# Wiener series and parallel bounds on effective conductivity

## Statement

Consider a solid made of two isotropic phases with constant thermal conductivities $k_1>k_2>0$ and non-zero volume fractions $f_1$ and $f_2=1-f_1$. Three premises define the problem.

1. The microstructure is the periodic repetition of a cell, in which the phases are arranged arbitrarily with piecewise smooth interfaces. Angle brackets denote the volume average over the cell.
2. Conduction is steady, is free of sources and obeys Fourier's law. With $\mathbf e=-\nabla T$, the heat flux is $\mathbf q=k\mathbf e$ and $\nabla\cdot\mathbf q=0$, where $k$ is $k_1$ or $k_2$ according to position.
3. The interfaces are perfect: the temperature $T$ and the normal component of $\mathbf q$ are continuous across them.

A mean gradient is imposed by writing $T=-\mathbf G\cdot\mathbf r+u(\mathbf r)$ with $u$ periodic, so that $\langle\mathbf e\rangle=\mathbf G$. The problem is linear, and the effective conductivity tensor $K$ is defined by $\langle\mathbf q\rangle=K\mathbf G$. Its eigenvalues are the principal effective conductivities.

**Wiener bounds.** The tensor $K$ is symmetric, and each principal conductivity $k_{\rm eff}$ lies between the series mean $k_S$ and the parallel mean $k_P$:

$$
k_S\equiv\left(\frac{f_1}{k_1}+\frac{f_2}{k_2}\right)^{-1}\le k_{\rm eff}\le f_1k_1+f_2k_2\equiv k_P. \tag{1}
$$

The upper limit is attained along a principal direction if and only if that direction is tangent to every interface. The lower limit is attained if and only if the direction is normal to every interface. A laminate, that is, a stack of plane layers, therefore attains both: $k_S$ across the layers and $k_P$ along them.

With the abbreviations $\Delta=k_1-k_2$ and $D=f_2k_1+f_1k_2$, the series mean is $k_S=k_1k_2/D$. Multiplying out gives $k_PD-k_1k_2=f_1f_2\Delta^2$, so the width of the interval is

$$
k_P-k_S=\frac{f_1f_2\Delta^2}{D}>0,\qquad \frac{k_P}{k_S}=1+\frac{f_1f_2\Delta^2}{k_1k_2}. \tag{2}
$$

## The smallest model: two layers and one unknown

Take a cell of period $p$ along $x$, with one layer of phase 1 of thickness $f_1p$ and one layer of phase 2 of thickness $f_2p$. Let $\mathbf n$ be the unit normal of the layers. The effective tensor of this cell is

$$
K=k_S\,\mathbf n\mathbf n^{\mathsf T}+k_P\left(\mathbb 1-\mathbf n\mathbf n^{\mathsf T}\right). \tag{3}
$$

### Solution

Write $\mathbf G=G_n\mathbf n+G_t\boldsymbol\tau$, where $\boldsymbol\tau$ is a unit vector in the plane of the layers. Choose for $u$ a zigzag in $x$ with slope $-f_2s$ in layer 1 and slope $+f_1s$ in layer 2. The changes across the two layers cancel, so $u$ is continuous and periodic for any amplitude $s$. The fields in the layers are

$$
\mathbf e_1=\mathbf G+f_2s\,\mathbf n,\qquad \mathbf e_2=\mathbf G-f_1s\,\mathbf n. \tag{4}
$$

Each is uniform, so $\nabla\cdot\mathbf q=0$ holds inside each layer. The remaining condition is continuity of the normal flux, $k_1(G_n+f_2s)=k_2(G_n-f_1s)$, which fixes the single unknown:

$$
s_*=-\frac{\Delta}{D}\,G_n. \tag{5}
$$

All three premises are now satisfied, and (4) with (5) solves the continuum problem.

The normal components of the field are $k_2G_n/D$ in layer 1 and $k_1G_n/D$ in layer 2. Both layers thus carry the normal flux $k_1k_2G_n/D=k_SG_n$. The tangential field is $G_t$ in both layers, so the mean tangential flux is $(f_1k_1+f_2k_2)G_t=k_PG_t$. These two results prove (3), whose principal values are $k_S$, $k_P$ and $k_P$.

If $\mathbf G$ has magnitude $G$ and makes an angle $\theta$ with $\mathbf n$, the mean flux along $\mathbf G$ per unit gradient is

$$
k(\theta)=\frac{\mathbf G\cdot K\mathbf G}{G^2}=k_S\cos^2\theta+k_P\sin^2\theta. \tag{6}
$$

As $\theta$ runs from $0$ to $\pi/2$, this directional conductivity sweeps the whole interval (1).

### The two limits as unrelaxed values

Leave $s$ free in (4) and form $W=\langle k|\mathbf e|^2\rangle$. Expanding, and then completing the square with (2) and (5), gives

$$
\begin{aligned}
W(s)&=k_PG^2+2f_1f_2\Delta\,G_ns+f_1f_2D\,s^2\\
&=k_SG_n^2+k_PG_t^2+f_1f_2D\,(s-s_*)^2.
\end{aligned} \tag{7}
$$

The minimum lies at the solution $s_*$ and equals $\mathbf G\cdot K\mathbf G$. The uniform field, $s=0$, gives $k_PG^2$. The parallel mean is therefore the value obtained when the field is not allowed to redistribute between the phases.

For the flux, prescribe a mean $\mathbf Q=Q_n\mathbf n+Q_t\boldsymbol\tau$ of magnitude $Q$, and put $\mathbf q_1=\mathbf Q+f_2t\,\boldsymbol\tau$ and $\mathbf q_2=\mathbf Q-f_1t\,\boldsymbol\tau$. This flux has the prescribed mean and a continuous normal component for any amplitude $t$. The average $V=\langle|\mathbf q|^2/k\rangle$ is

$$
\begin{aligned}
V(t)&=\frac{Q^2}{k_S}-\frac{2f_1f_2\Delta}{k_1k_2}\,Q_tt+\frac{f_1f_2k_P}{k_1k_2}\,t^2\\
&=\frac{Q_n^2}{k_S}+\frac{Q_t^2}{k_P}+\frac{f_1f_2k_P}{k_1k_2}\,(t-t_*)^2,
\qquad t_*=\frac{\Delta}{k_P}\,Q_t.
\end{aligned} \tag{8}
$$

Its minimum is $\mathbf Q\cdot K^{-1}\mathbf Q$. The uniform flux, $t=0$, gives $Q^2/k_S$. The series mean is therefore the value obtained when the flux is not allowed to redistribute.

## Proof for an arbitrary cell

The two minimum properties hold for every microstructure that meets the premises, and (1) follows from them. Because $k$ lies between two positive constants, the Lax–Milgram theorem supplies a solution $\mathbf e$, $\mathbf q$ for each $\mathbf G$.

Call a field $\mathbf e'$ admissible if it is a constant vector minus $\nabla u'$, with $u'$ continuous and periodic. Call a flux $\mathbf q'$ admissible if it is periodic and divergence-free, with a continuous normal component across any surface where it jumps. For such a pair,

$$
\langle\mathbf q'\cdot\mathbf e'\rangle=\langle\mathbf q'\rangle\cdot\langle\mathbf e'\rangle. \tag{9}
$$

To see this, write $\mathbf q'\cdot\nabla u'=\nabla\cdot(u'\mathbf q')$ and apply the divergence theorem. The contributions of opposite cell faces cancel by periodicity. Those of the two sides of an interface cancel by continuity of $u'$ and of the normal flux. By premises 2 and 3 the true field and the true flux are admissible.

Apply (9) to the solutions for two mean gradients $\mathbf G_A$ and $\mathbf G_B$. The result, $\mathbf G_A\cdot K\mathbf G_B=\langle k\,\mathbf e_A\cdot\mathbf e_B\rangle$, shows that $K$ is symmetric and positive definite.

Now let $\mathbf e'$ be any admissible field with mean $\mathbf G$, and $\mathbf q'$ any admissible flux with mean $\mathbf Q=K\mathbf G$. Expanding about the true solution gives

$$
\langle k|\mathbf e'|^2\rangle=\mathbf G\cdot K\mathbf G+\langle k|\mathbf e'-\mathbf e|^2\rangle, \tag{10}
$$

$$
\langle|\mathbf q'|^2/k\rangle=\mathbf Q\cdot K^{-1}\mathbf Q+\langle|\mathbf q'-\mathbf q|^2/k\rangle. \tag{11}
$$

The cross terms $2\langle\mathbf q\cdot(\mathbf e'-\mathbf e)\rangle$ and $2\langle\mathbf e\cdot(\mathbf q'-\mathbf q)\rangle$ vanish by (9), since both differences are admissible and have zero mean.

Choose the uniform trial fields $\mathbf e'=\mathbf G$ and $\mathbf q'=\mathbf Q$. With $\langle k\rangle=k_P$ and $\langle1/k\rangle=1/k_S$,

$$
\begin{aligned}
k_PG^2-\mathbf G\cdot K\mathbf G&=\langle k|\mathbf e-\mathbf G|^2\rangle\ge0,\\
\frac{Q^2}{k_S}-\mathbf Q\cdot K^{-1}\mathbf Q&=\langle|\mathbf q-\mathbf Q|^2/k\rangle\ge0.
\end{aligned} \tag{12}
$$

Along a principal direction $\mathbf Q=k_{\rm eff}\mathbf G$. The first line then reads $k_{\rm eff}\le k_P$ and the second $1/k_{\rm eff}\le1/k_S$, which proves (1).

### Conditions for equality

The first remainder in (12) vanishes if and only if $\mathbf e=\mathbf G$ throughout the cell. This uniform field is the solution if and only if its normal flux is continuous, that is, $\Delta\,\mathbf G\cdot\boldsymbol\nu=0$ for every interface normal $\boldsymbol\nu$. All interfaces must then contain the direction of $\mathbf G$.

The second remainder vanishes if and only if $\mathbf q=\mathbf Q$ throughout. Continuity of $T$ makes the tangential part of $\mathbf e=\mathbf Q/k$ continuous, which requires $(1/k_1-1/k_2)\,\mathbf Q\times\boldsymbol\nu=0$. The interfaces are then planes normal to $\mathbf Q$, and (3) shows that this arrangement does give $k_S$.

### Comparison with the two-layer model

Equations (7) and (8) are (10) and (11) with the trial fields reduced to one amplitude each. For the two layers, the remainders in (12) are

$$
\langle k|\mathbf e-\mathbf G|^2\rangle=(k_P-k_S)\,G_n^2,\qquad
\langle|\mathbf q-\mathbf Q|^2/k\rangle=\left(\frac1{k_S}-\frac1{k_P}\right)Q_t^2.
$$

The first vanishes for conduction along the layers and the second for conduction across them. Since this cell exists for every $k_1$, $k_2$ and $f_1$, no bounds that depend on these three quantities alone and cover all microstructures can be narrower than (1).

## Numbers for a wiring array

Model copper lines in silicon dioxide by a metal with an assumed conductivity $k_1$ = 400 W/(m K) and a dielectric with an assumed conductivity $k_2$ = 1.4 W/(m K). The metal fraction is 40 percent. All numbers below are those of this model.

For every arrangement of the metal, each principal conductivity lies between $k_S$ = 2.33 W/(m K) and $k_P$ = 160.8 W/(m K). The two limits differ by a factor of 69.1.

Lines that fill the full height of the cell join into parallel walls and realise the two-layer model:

| Quantity | Gradient across the walls | Gradient along the walls |
|---|---|---|
| Field in the metal, in units of $G$ | 0.00582 | 1 |
| Field in the dielectric, in units of $G$ | 1.66 | 1 |
| Flux in the metal, in units of $Q$ | 1 | 2.49 |
| Flux in the dielectric, in units of $Q$ | 1 | 0.00870 |
| Conductivity in W/(m K) | 2.33 | 160.8 |

Across the walls, the dielectric takes the share $f_2k_1/D$ of the temperature drop, which is 99.8 percent. Along the walls, the metal carries the share $f_1k_1/k_P$ of the heat, which is 99.5 percent. At $\theta=\pi/4$, equation (6) gives 81.6 W/(m K).

## Rectangular lines: values inside the interval

Let each line run along $z$ and occupy a fraction $a$ of the period along $x$ and a fraction $b$ of the period along $y$, with $ab=f_1$. Mirror symmetry makes the coordinate axes principal directions. Every interface contains the $z$ direction, so $K_{zz}=k_P$. Across the lines,

$$
k_S\le k_-\le K_{xx}\le k_+\le k_P,\qquad
k_-=b\,k_a+(1-b)k_2,\qquad
k_+=\left(\frac{a}{k_b}+\frac{1-a}{k_2}\right)^{-1}, \tag{13}
$$

where $k_a=[a/k_1+(1-a)/k_2]^{-1}$ and $k_b=bk_1+(1-b)k_2$. The bounds on $K_{yy}$ follow by exchanging $a$ and $b$.

For the upper bound, take $\mathbf G$ along $x$ and insert in (10) a zigzag in $x$ with kinks at the side faces of the line. The trial field does not depend on $y$, so $k$ enters through its average over $y$. This average is $k_b$ in a slab of fraction $a$ and $k_2$ elsewhere. Minimising as in (7) gives the series mean of these two values, which is $k_+$.

For the lower bound, insert in (11) a flux along $x$ that takes one value in the strip of fraction $b$ containing the line and another outside it. This flux is admissible and does not depend on $x$, so $1/k$ enters through its average over $x$, which is $1/k_a$ in the strip and $1/k_2$ elsewhere. Minimising as in (8) gives $1/K_{xx}\le1/k_-$.

The outer inequalities follow from (2). The value $k_-$ is the parallel mean of a pair whose series mean is $k_S$, and $k_+$ is the series mean of a pair whose parallel mean is $k_P$. Both inequalities are strict when $a<1$ and $b<1$.

At the same metal fraction as before, (13) gives:

| $a$ | $b$ | $k_-$ in W/(m K) | $k_+$ in W/(m K) |
|---|---|---|---|
| 0.4 | 1 | 2.33 | 2.33 |
| 0.5 | 0.8 | 2.51 | 2.79 |
| 0.8 | 0.5 | 4.15 | 6.81 |
| 1 | 0.4 | 161 | 161 |

The first and last rows are laminates, for which the bracket closes on $k_S$ and on $k_P$. The two middle rows bracket $K_{xx}$ and $K_{yy}$ of one array, with $a$ = 0.5 and $b$ = 0.8. Both transverse conductivities of that array exceed $k_S$ and stay below one twentieth of its conductivity $k_P$ along the lines.

The bounds $k_-$ and $k_+$ on $K_{xx}$ climb steeply toward $k_P$ only as $a$ approaches 1, where the dielectric gap between neighbouring lines closes. They are plotted against $a$ on a logarithmic conductivity axis, with $b=f_1/a$ and fixed $f_1$ = 0.4, $k_1$ = 400 W/(m K) and $k_2$ = 1.4 W/(m K). The curves meet on $k_S$ at $a=f_1$ and on $k_P$ at $a=1$, so the shape of the line alone carries $K_{xx}$ across the whole interval (1).

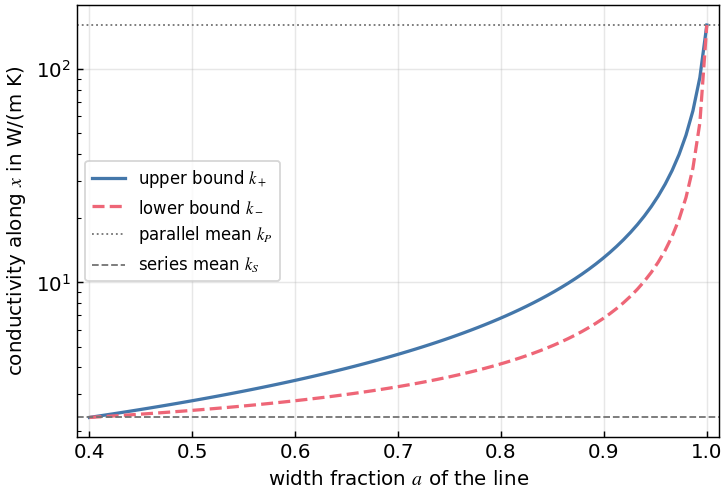

## Role of the perfect interfaces

The lower bound in (1) needs premise 3. Suppose that the temperature in the two-layer cell falls by $R_iq_n$ at each interface, where $q_n$ is the normal flux and $R_i>0$ is a thermal resistance of unit area. One period holds two interfaces, so the drop per period is $q_n(p/k_S+2R_i)$. The conductivity across the layers, defined as $q_np$ divided by this drop, becomes

$$
k_\perp=\left(\frac1{k_S}+\frac{2R_i}{p}\right)^{-1}<k_S. \tag{14}
$$

For an assumed $R_i$ = 1.0 × 10⁻⁸ m² K/W and an assumed period $p$ = 1000 nm, the model gives $k_\perp$ = 2.22 W/(m K), below the series value of 2.33 W/(m K).